# Appendix: Response of the cone-cracking force to changes in sphere, substrate and flaw

A hard-metal sphere is pressed onto a flat silicon nitride substrate until a ring crack starts beside the contact. Which way, and by what factor, does the critical force move when one of the following is changed and the rest is held?

1. The sphere radius is doubled.
2. The substrate toughness is multiplied by 1.2.
3. The hard-metal sphere is replaced by a more compliant metal sphere of equal radius.
4. The Young's modulus of the substrate is multiplied by 1.2, first at fixed toughness, then at fixed fracture energy.
5. The depth of the surface flaws is doubled.

The answers follow from the Auerbach law, which is derived first. The numbers belong to a model contact with assumed material parameters.

## Premises and conventions

The force $F$ is positive in compression, and stress is positive in tension. $K$ is the opening-mode stress intensity factor and $K_c$ its critical value, the toughness. The sphere has radius $R$, and the contact circle has radius $a$. Subscripts s and p denote substrate and sphere.

Both bodies are isotropic and linearly elastic, the contact is frictionless, and the substrate is a half-space. The sphere surface near the contact is replaced by its paraboloid. Hertz's law then gives

$$a^3=\frac{3FR}{4E^*},\qquad \frac{1}{E^*}=k_s+k_p,\qquad k_i=\frac{1-\nu_i^2}{E_i}.$$

Here $E_i$ is Young's modulus, $\nu_i$ is Poisson's ratio, and $k_i$ is the contact compliance of body $i$.

Flaws of equal depth $c$ are present at every radius outside the contact. They are treated as ring cracks that do not alter the contact pressure. At each load, the governing flaw is the one with the largest $K$.

For given $F$ and $a$, the Hertz pressure on the substrate is fixed. Stresses scale as $F/a^2$ and lengths as $a$, so the governing flaw has

$$K=\frac{F}{a^{3/2}}\,G\!\left(\frac{c}{a}\right).$$

The dimensionless function $G$ depends on $\nu_s$, but not on either Young's modulus. The plateau premise is

$$G(x)=q\quad\text{for }x_1\le x\le x_2,\qquad G(x)\le q\quad\text{elsewhere}.$$

The critical force $F_c$ is the force at which $K$ first reaches $K_c$. This event is taken as the onset of cone cracking.

## The law

On the plateau, Hertz's law turns the stress intensity into

$$K=\frac{qF}{a^{3/2}}=q\sqrt{\frac{4E^*F}{3R}}.$$

Doubling the force therefore raises $K$ by the factor $\sqrt2$, because the contact grows with the load. Setting $K=K_c$ and squaring gives

$$\boxed{F_c=\frac{3RK_c^2}{4E^*q^2}=\frac{3RK_c^2}{4q^2}(k_s+k_p)}$$

The contact radius at this force is

$$a_c=\left(\frac{3RK_c}{4E^*q}\right)^{2/3}.$$

The law applies when $x_1\le c/a_c\le x_2$. At any smaller force, $G\le q$ gives $K\le K_c\sqrt{F/F_c}<K_c$, so no earlier onset occurs. If $c/a_c$ lies outside the plateau, the same inequality makes the boxed expression a lower bound on the onset force.

## Signs by reasoning

**Larger sphere.** At a given force, a larger sphere makes a wider contact. The stress intensity falls, so more force is needed. Since $K\propto\sqrt{F/R}$, the force must rise in proportion to the radius.

**Tougher substrate.** The contact geometry at a given force is unchanged, but a higher $K$ must be reached. Since $K\propto\sqrt F$, the force rises as the square of the toughness.

**More compliant sphere.** The contact is wider at a given force, so the critical force rises. The substrate compliance remains in the sum $k_s+k_p$ and dilutes the change. The force factor therefore lies between 1 and the ratio of the two sphere compliances.

**Stiffer substrate, fixed toughness.** The contact is narrower at a given force, $K$ is higher, and the critical force falls. The sphere compliance is unchanged, so a modulus factor $s>1$ lowers the force by less than the factor $s$.

**Stiffer substrate, fixed fracture energy.** For plane strain, Irwin's relation between toughness and fracture energy $\Gamma$ is

$$K_c^2=\frac{\Gamma E_s}{1-\nu_s^2}=\frac{\Gamma}{k_s}.$$

Now $K_c^2$ rises by the full factor $s$, while $k_s+k_p$ falls by less than that factor. The critical force rises. The sign of the response to substrate modulus thus depends on which fracture property is held.

**Deeper flaws.** On the plateau, $K$ at a given force does not depend on $c$. The critical force stays unchanged as long as the new depth also lies on the plateau.

## The reference contact

The sphere radius is 5 mm. The model substrate has an assumed Young's modulus of 300 GPa, an assumed Poisson's ratio of 0.25 and an assumed toughness of 4 $\mathrm{MPa\,m^{1/2}}$. The model hard-metal sphere has an assumed Young's modulus of 600 GPa and an assumed Poisson's ratio of 0.2.

The plateau value is assumed to be $q=$ 0.008, with assumed limits $x_1=$ 0.01 and $x_2=$ 0.1. The assumed flaw depth is 10 µm.

These inputs give $E^*=$ 212 GPa. The critical force is 4.43 kN, and the contact radius at onset is 428 µm. The ratio $c/a_c$ is 0.0234, which lies on the plateau.

## Sizes by calculation

**Radius.** The force ratio is

$$\frac{F_c(2R)}{F_c(R)}=2.$$

The critical force becomes 8.86 kN. The contact radius at onset grows by $2^{2/3}$, so the ratio of flaw depth to contact radius falls to 0.0147, still on the plateau.

This response differs from that of a fixed surface-strength criterion. In the Hertz field, the radial tensile stress at the contact edge is

$$\sigma_e=\frac{(1-2\nu_s)F}{2\pi a^2}.$$

If fracture began at a fixed value $\sigma_e=\sigma_c$, substitution of Hertz's law would give

$$F_\sigma=\left(\frac{2\pi\sigma_c}{1-2\nu_s}\right)^3\left(\frac{3R}{4E^*}\right)^2.$$

Doubling the radius would then multiply the force by 4. Under the Auerbach law, by contrast, the edge stress at onset scales as $F_c/a_c^2\propto R^{-1/3}$. In the model it falls from 1.92 GPa to 1.53 GPa when the radius is doubled.

**Toughness.** A toughness factor $s=$ 1.2 gives

$$\frac{F_c(sK_c)}{F_c(K_c)}=s^2.$$

The ratio is 1.44, and the critical force becomes 6.38 kN.

**Sphere material.** The replacement sphere has an assumed Young's modulus of 200 GPa and an assumed Poisson's ratio of 0.3. With its compliance written as $k_p'$, the force ratio is

$$\frac{F_c'}{F_c}=\frac{k_s+k_p'}{k_s+k_p}.$$

The sphere compliance rises by the factor 2.84, but the critical force rises by the factor 1.62, to 7.20 kN. The value of $q$ is unchanged because the contact is frictionless and $\nu_s$ is held.

**Substrate modulus at fixed toughness.** Multiplying $E_s$ by $s$ divides $k_s$ by $s$, so

$$\frac{F_c'}{F_c}=\frac{k_s/s+k_p}{k_s+k_p}.$$

The critical force falls by 11.0 percent. For small changes, the logarithmic response is

$$\left(\frac{\partial\ln F_c}{\partial\ln E_s}\right)_{K_c}=-\frac{k_s}{k_s+k_p}.$$

Its value at the reference contact is $-$0.661. The magnitude equals the substrate's share of the total contact compliance.

**Substrate modulus at fixed fracture energy.** Inserting $K_c^2=\Gamma/k_s$ into the law gives

$$F_c=\frac{3R\Gamma}{4q^2}\left(1+\frac{k_p}{k_s}\right).$$

The reference toughness corresponds to $\Gamma=$ 50 J/m². Multiplying $E_s$ by $s$ now yields

$$\frac{F_c'}{F_c}=\frac{k_s+s\,k_p}{k_s+k_p}.$$

The critical force rises by 6.8 percent. The logarithmic response is $k_p/(k_s+k_p)$, which is 0.339 at the reference contact. For a rigid sphere, $k_p=0$ and this response vanishes: the smaller contact and the higher toughness cancel.

Does a stiffer substrate raise or lower the critical force? The plot shows the force ratio against the factor $s$ on the reference modulus $E_s=$ 300 GPa, with the hard-metal sphere ($E_p=$ 600 GPa), both Poisson's ratios and $q$ held fixed. The force falls with $s$ at fixed toughness and rises at fixed fracture energy, and the two curves cross at the reference contact, $s=1$.

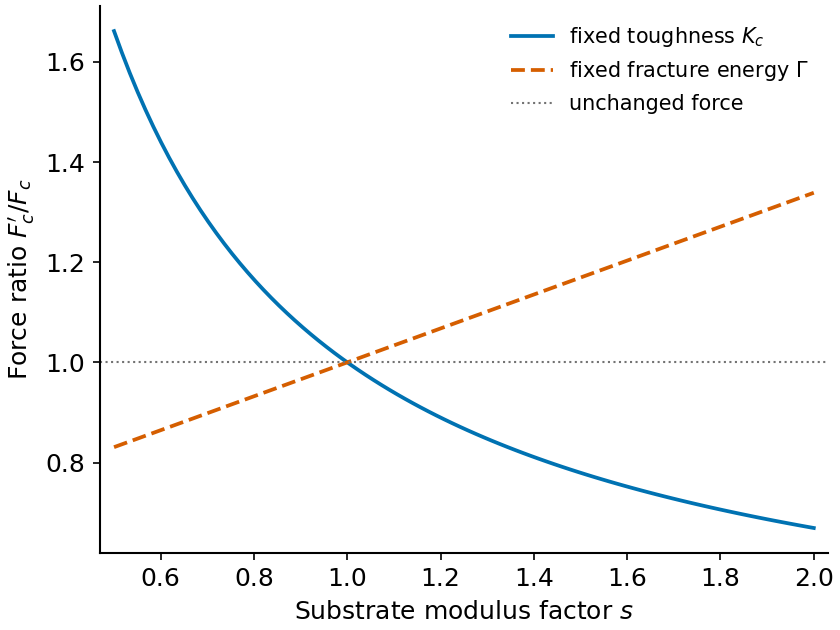

**Flaw depth.** Doubling $c$ changes $c/a_c$ from 0.0234 to 0.0467. Both values lie between $x_1$ and $x_2$, so the force ratio is 1. At the reference radius, the plateau covers flaw depths from 4.28 µm to 42.8 µm.

## Results and range

Each row changes the reference contact in one respect.

| Change | $F_c$ (kN) | Force ratio | $a_c$ (µm) | $c/a_c$ |
|---|---:|---:|---:|---:|
| None | 4.43 | 1 | 428 | 0.0234 |
| Radius doubled | 8.86 | 2 | 680 | 0.0147 |
| Toughness times 1.2 | 6.38 | 1.44 | 483 | 0.0207 |
| More compliant sphere | 7.20 | 1.62 | 592 | 0.0169 |
| Substrate modulus times 1.2, fixed $K_c$ | 3.94 | 0.890 | 396 | 0.0252 |
| Substrate modulus times 1.2, fixed $\Gamma$ | 4.73 | 1.07 | 421 | 0.0238 |
| Flaw depth doubled | 4.43 | 1 | 428 | 0.0467 |

All entries in the last column lie within the assumed plateau, so the same $q$ applies to every row.

The plateau also limits the radius range over which proportionality holds at fixed flaw depth. Solving the expression for $a_c$ for $R$ and inserting the plateau limits gives

$$\frac{4E^*q}{3K_c}\left(\frac{c}{x_2}\right)^{3/2}\le R\le\frac{4E^*q}{3K_c}\left(\frac{c}{x_1}\right)^{3/2}.$$

For the reference materials and flaw depth, this range runs from 0.564 mm to 17.8 mm. Within it, the critical force per unit radius is constant at 886 N/mm.